# Choosing the states in a thermal average

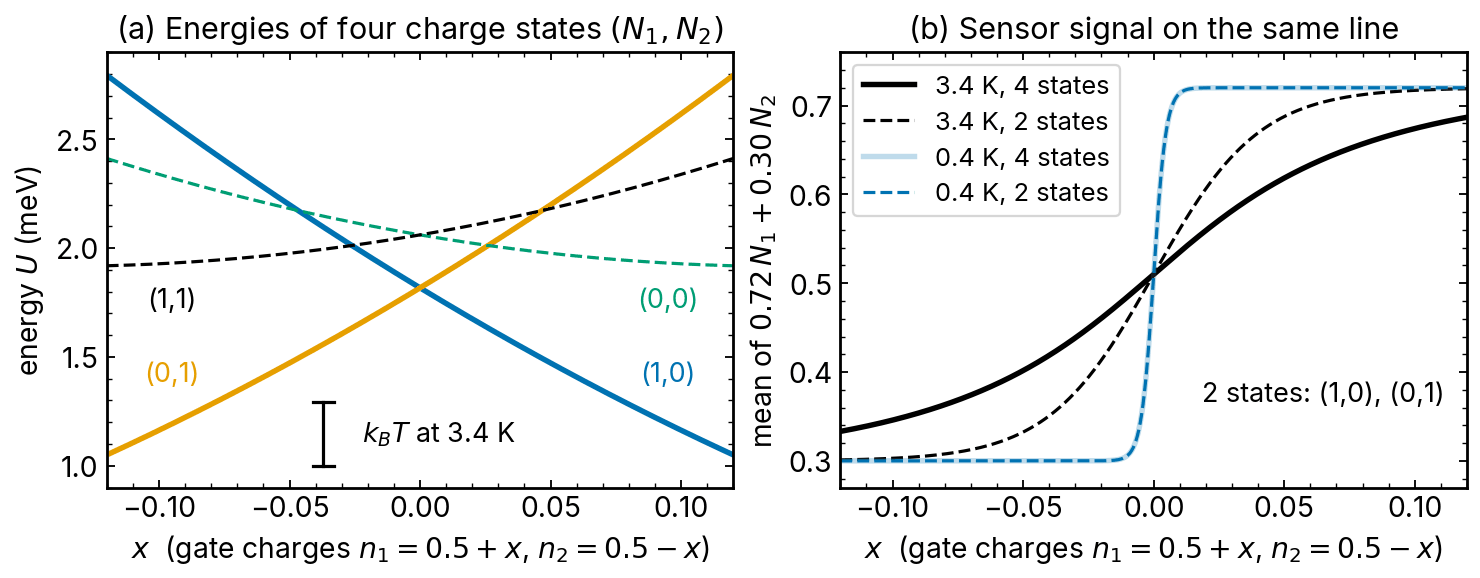

A charge sensor beside a double quantum dot reads a weighted mean of the electron numbers $N_1$ and $N_2$. To compute it, list the charge states, give each the weight $e^{-U/k_BT}$, and average. The method has two settings, the temperature $T$ and the list of states, and they can't be chosen independently.

The energies $U$ here come from a constant-interaction model without tunnel coupling, spin or level spacing. In panel (a), compare the vertical distance between the solid crossing and the dashed crossing at $x=0$ with the $k_BT$ bar. The distance is about $0.8\,k_BT$, so each dashed state carries $e^{-0.8}\approx 0.45$ of the weight of a solid one. A list holding only (1,0) and (0,1) then leaves out $0.45/1.45$, or about 30%, of the population.

At $x=0$ this omission leaves no trace in the signal. The states (0,0) and (1,1) are equally populated there and contribute 0 and 1.02, whose mean equals that of 0.72 and 0.30. The error appears in the slope, for two reasons:

- **Dilution.** The omitted states take population from the pair that produces the step.
- **Opposition.** Just right of centre, see which dashed level in panel (a) is lower. Its sensor contribution is zero, so it pulls the signal down while the solid pair pushes it up. On the left the roles reverse.

Now compare the central slopes of the two black curves in panel (b). In the two-state formula the slope at $x=0$ scales as $1/T$. Fitted to the centre of the four-state curve, that formula would therefore return 3.4 K multiplied by the ratio of the steeper slope to the shallower: roughly 7 K.

At 0.4 K the same energy distance is about $7\,k_BT$, and the short list suffices. The rule is to keep every state within several $k_BT$ of the lowest, checked at each $x$ used.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
